# Operating window of a complementary resistive switch

## 1. Premises and conventions

**Circuit.** Two identical bipolar cells, A and B, are in series but connected in opposite orientation. An ideal voltage source applies

$$V=V_A+V_B .$$

Line resistance is zero. The sign of $V$ is chosen so that $V>0$ drives A in its set polarity. The reversed orientation of B then makes $V>0$ drive B in its reset polarity. For $V<0$ the two roles are exchanged.

**Cell states.** Each cell is ohmic in both states:

- L: low resistance $R_L$;
- H: high resistance $R_H$, with $R_H>R_L>0$.

**Cell switching.** $V_{set}$ and $V_{reset}$ are positive magnitudes of the voltage across *one cell*.

- H → L when the voltage in set polarity reaches $V_{set}$.
- L → H when the voltage in reset polarity reaches $V_{reset}$.
- No other transition occurs. In particular, set polarity leaves L unchanged and reset polarity leaves H unchanged.

Switching is abrupt. After one cell has switched, the voltage divides anew at fixed $V$, and the thresholds are then tested again. Ramps are slow enough for each such sequence to finish before $V$ changes.

**Notation.** A pair state is written (state of A, state of B). Two ratios suffice:

$$r=\frac{R_L}{R_H},\quad 0<r<1,\qquad\qquad \rho=\frac{V_{reset}}{V_{set}}>0 .$$

**Stored bits.** Bit 0 is (H,L) and bit 1 is (L,H). Both have the total resistance $R_H+R_L$, so equal voltages that switch neither cell give equal currents. A read by the current through the pair must therefore change one of the two states.

**Read window.** This is the set of voltages $V>0$ which, when applied and held,

1. turn (H,L) into (L,L) and leave it there;
2. leave (L,H) unchanged.

## 2. Voltage division

In (H,L) the same current flows through both cells:

$$\frac{V_A}{R_H}=\frac{V_B}{R_L},\qquad V_A+V_B=V .$$

The first relation gives $V_B=rV_A$. Insertion into the second gives $V_A(1+r)=V$, hence

$$V_A=\frac{V}{1+r},\qquad V_B=\frac{rV}{1+r}. \tag{1}$$

In (L,L) the resistances are equal, so

$$V_A=V_B=\frac V2. \tag{2}$$

The same equal division holds in (H,H).

## 3. The characteristic voltages

**Turn-on.** Start in (H,L) with $V>0$. Cell A is in H and in set polarity, so it can set. By (1) it does so when $V/(1+r)=V_{set}$:

$$\boxed{V_1=V_{set}\left(1+\frac{R_L}{R_H}\right)} \tag{3}$$

The factor $1+r$ exceeds 1 because B, though in L, takes the share $r/(1+r)$ of the applied voltage.

**Competing event.** Cell B is in L and in reset polarity, so it can reset. If A has not set before, (1) gives this event at $rV/(1+r)=V_{reset}$:

$$V_3=V_{reset}\left(1+\frac{1}{r}\right)=V_{reset}\left(1+\frac{R_H}{R_L}\right). \tag{4}$$

Equation (3) describes the first event on a rising ramp if $V_1<V_3$. Division of (4) by (3) gives

$$\frac{V_3}{V_1}=\frac{\rho\,(1+r)/r}{1+r}=\frac{\rho}{r}. \tag{5}$$

Thus A sets first if $\rho>r$, and B resets first if $\rho<r$.

**Turn-off.** Once the pair is in (L,L), A is in L and in set polarity and cannot change. B is in L and in reset polarity. By (2) it resets when $V/2=V_{reset}$:

$$\boxed{V_2=2V_{reset}} \tag{6}$$

The result is (L,H). Now A is in L under set polarity and B is in H under reset polarity. Neither can switch, whatever the value of $V>0$.

## 4. Condition for a window

**Claim.** A read window exists if and only if $V_1<V_2$, that is

$$\boxed{2V_{reset}>V_{set}\left(1+\frac{R_L}{R_H}\right)} \tag{7}$$

and it is then the interval $V_1\le V<V_2$.

**Sufficiency.** Let $V_1\le V<V_2$ be applied to (H,L).

- Cell A receives $V/(1+r)\ge V_1/(1+r)=V_{set}$. It sets.
- Before that, cell B receives $rV/(1+r)$. Since $r<1$, we have $r/(1+r)<1/2$, so this voltage is below $V/2<V_{reset}$. B does not reset first.
- After the set event, B receives $V/2<V_{reset}$. It stays in L.

The pair remains in (L,L). If the stored state is (L,H), Section 3 shows that it is unchanged. Both requirements of the read window are met.

**Necessity.** Let a voltage $V>0$ belong to the read window.

- The pair can pass from (H,L) to (L,L) under $V>0$ in one way: A sets while B stays in L. If B resets first, it cannot return to L, because $V>0$ is reset polarity for B.
- Setting A while B is in L requires $V\ge V_1$.
- Keeping B in L afterwards requires $V/2<V_{reset}$, hence $V<V_2$.

Both inequalities together require $V_1<V_2$. This completes the proof.

**No separate ordering condition.** Division of (7) by $2V_{set}$ gives $\rho>(1+r)/2$. Because

$$\frac{1+r}{2}-r=\frac{1-r}{2}>0, \tag{8}$$

condition (7) implies $\rho>r$. The competing reset at $V_3$ is therefore excluded by (7) itself.

## 5. What happens without a window

Start in (H,L) and raise $V$ from zero. Three regimes follow.

| Regime | Sequence on the rising ramp |
|---|---|
| $\rho>(1+r)/2$ | (H,L) → (L,L) at $V_1$; (L,L) → (L,H) at $V_2$ |
| $r<\rho\le(1+r)/2$ | (H,L) → (L,H) at $V_1$, with no held (L,L) |
| $\rho<r$ | (H,L) → (H,H) at $V_3$; (H,H) → (L,H) at $2V_{set}$ |

**Middle row.** By (5), A sets first, at $V_1$. At that moment B receives

$$\frac{V_1}{2}=\frac{V_{set}(1+r)}{2}\ge V_{reset},$$

so B resets at the same applied voltage. The bit is overwritten without an interval of high current.

**Last row.** By (5), B resets first, at $V_3$. In (H,H) cell A receives $V/2$ and sets at $V=2V_{set}$. This second event lies higher on the ramp, because

$$V_3=V_{set}\,\frac{\rho}{r}\,(1+r)<V_{set}(1+r)<2V_{set}.$$

Between $V_3$ and $2V_{set}$ the pair has the resistance $2R_H$, which exceeds $R_H+R_L$. The window of high current has been replaced by one of low current.

The boundary $\rho=r$ is left out of the table: both cells then reach threshold together, and the premises do not fix which switches first.

## 6. Width and required resistance contrast

The width of the read window is

$$W=V_2-V_1=(2V_{reset}-V_{set})-rV_{set}. \tag{9}$$

The bracket is the limit for $R_H/R_L\to\infty$. The last term is the voltage lost to finite contrast. At fixed thresholds

$$\frac{\partial W}{\partial r}=-V_{set},$$

so a fall of $R_H$ or a rise of $R_L$ narrows the window. The lower edge $V_1$ moves up, while the upper edge $V_2$ stays in place.

Condition (7) solved for $r$ reads $r<2\rho-1$. With $0<r<1$ there are three cases:

- $\rho\le 1/2$: no contrast gives a window.
- $1/2<\rho<1$: a window requires

$$\frac{R_H}{R_L}>\frac{1}{2\rho-1}. \tag{10}$$

- $\rho\ge1$: every $R_H>R_L$ gives a window, since $2\rho-1\ge1>r$.

## 7. Read signal and restoration

At a read voltage $V_R$ in the window the two bits give

$$I_0=\frac{V_R}{2R_L},\qquad I_1=\frac{V_R}{R_H+R_L}. \tag{11}$$

Here $I_0$ is the current after (H,L) has become (L,L). The ratio is

$$\frac{I_0}{I_1}=\frac{R_H+R_L}{2R_L}=\frac12\left(1+\frac{R_H}{R_L}\right). \tag{12}$$

It does not depend on $V_R$. For $1/2<\rho<1$, insertion of the bound (10) into (12) gives

$$\frac{I_0}{I_1}>\frac12\left(1+\frac1{2\rho-1}\right)=\frac{\rho}{2\rho-1}. \tag{13}$$

Within this range of $\rho$, an existing window thus guarantees a least current ratio.

The read has changed bit 0 to (L,L). To restore it, ramp $V$ down to $-V_2$ after a read that gave $I_0$. For $V<0$, A is in reset polarity and B in set polarity. B is in L and stays there. A receives the magnitude $|V|/2$ and resets at $|V|=2V_{reset}=V_2$. The pair is back in (H,L), which no negative voltage changes: A is in H under reset polarity and B in L under set polarity. Bit 1 needs no restoration.

## 8. Tolerance to threshold spread

Relax one premise: the thresholds of each cell may lie anywhere in

$$V_{set}(1\pm\delta),\qquad V_{reset}(1\pm\delta),\qquad 0\le\delta<1,$$

independently of each other. The resistances stay identical from cell to cell. We seek one read voltage that serves every such pair.

For a given pair, the argument of Section 4 uses the set threshold of A and the reset threshold of B. The worst lower edge belongs to the highest set threshold, the worst upper edge to the lowest reset threshold:

$$V_1(1+\delta)\le V_R<V_2(1-\delta). \tag{14}$$

Any $V_R$ that obeys (14) also avoids an early reset of B, since B first receives $rV_R/(1+r)<V_R/2$, which is below its reset threshold. A solution $V_R$ exists if and only if $V_1(1+\delta)<V_2(1-\delta)$. Collecting the terms in $\delta$ gives $\delta(V_1+V_2)<V_2-V_1$, or

$$\delta<\delta_m=\frac{V_2-V_1}{V_2+V_1}. \tag{15}$$

**Best read voltage.** For a chosen $V_R$, (14) demands

$$\delta\le\frac{V_R}{V_1}-1\qquad\text{and}\qquad\delta<1-\frac{V_R}{V_2}.$$

The first bound rises with $V_R$ and the second falls. The smaller of the two is greatest where they are equal:

$$V_R\left(\frac1{V_1}+\frac1{V_2}\right)=2
\quad\Longrightarrow\quad
V_R^{*}=\frac{2V_1V_2}{V_1+V_2}. \tag{16}$$

Insertion into the first bound gives $2V_2/(V_1+V_2)-1=\delta_m$. The choice $V_R^*$ therefore serves every spread allowed by (15).

## 9. Numerical illustration: HfO₂ pair with low contrast after cycling

Take a model pair of HfO₂ cells. All four cell parameters are assumed:

- $V_{set}=$ 1.0 V and $V_{reset}=$ 0.7 V;
- $R_L=$ 5000 Ω and $R_H=$ 20000 Ω, representing the state after cycling.

The results below belong to this model.

**Ratios.** $R_H/R_L=$ 4, $r=$ 0.250, $\rho=$ 0.700. Since $1/2<\rho<1$, the bound (10) applies. It requires a contrast above 2.50, which the pair meets.

**Window.** Equations (3), (6) and (9) give

| Quantity | Value |
|---|---|
| Turn-on $V_1$ | 1.25 V |
| Turn-off $V_2$ | 1.40 V |
| Width $W$ | 0.150 V |
| Width for $R_H/R_L\to\infty$, same thresholds | 0.400 V |
| Loss $rV_{set}$ from finite contrast | 0.250 V |

The window exists, but finite contrast removes more than half of the width available at infinite contrast.

The contrast bound (10) appears as a crossing when the window edges $V_1$ and $V_2$ are plotted against $R_H/R_L$, with $V_{set}=$ 1.0 V and $V_{reset}=$ 0.7 V held fixed. The falling turn-on voltage meets the constant turn-off voltage at a contrast of 2.50, and the read window is the gap that opens between them to the right of this point. At the model pair's contrast of 4 the gap is still narrow, and it widens as the contrast grows.

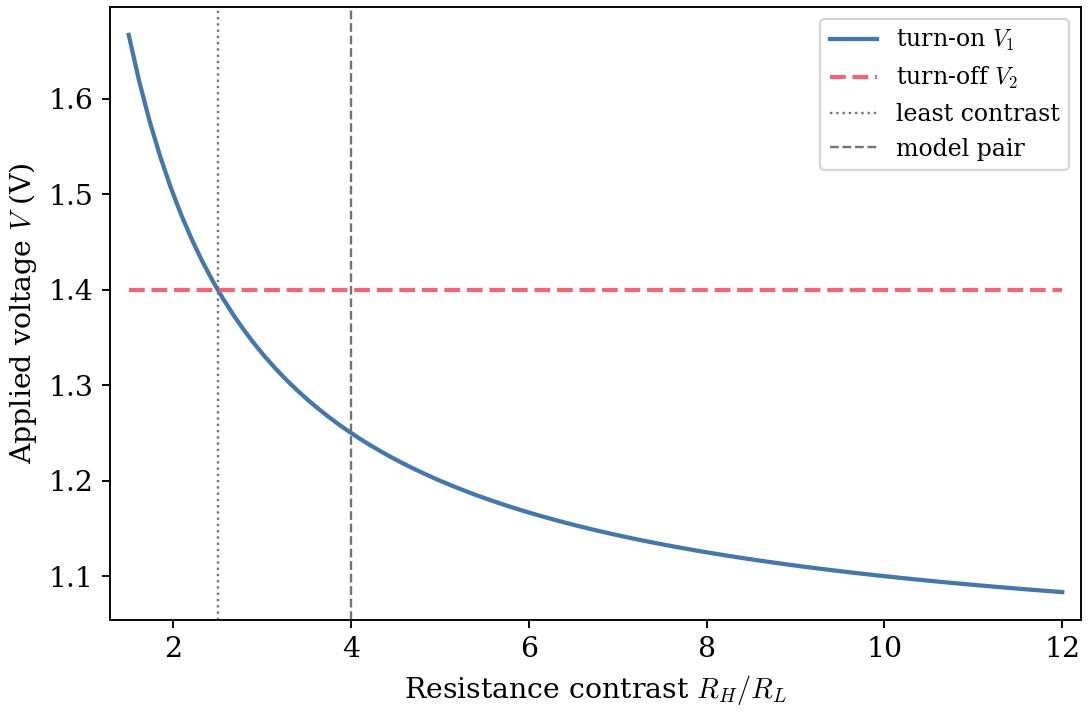

**Read voltage.** Equation (16) gives $V_R^*=$ 1.321 V. The cell voltages confirm the sequence:

- in (H,L), A receives 1.06 V, above $V_{set}$, and B receives 0.264 V, below $V_{reset}$: A sets;
- in (L,L), B receives 0.660 V, still below $V_{reset}$: the state holds.

**Signal.** $I_0=$ 0.132 mA and $I_1=$ 0.0528 mA, a ratio of 2.50. The least ratio from (13) at this $\rho$ is 1.75.

**Spread.** Equation (15) gives $\delta_m=$ 0.0566. One read voltage serves all pairs of this model if every threshold lies within a fraction smaller than $\delta_m$ of its nominal value.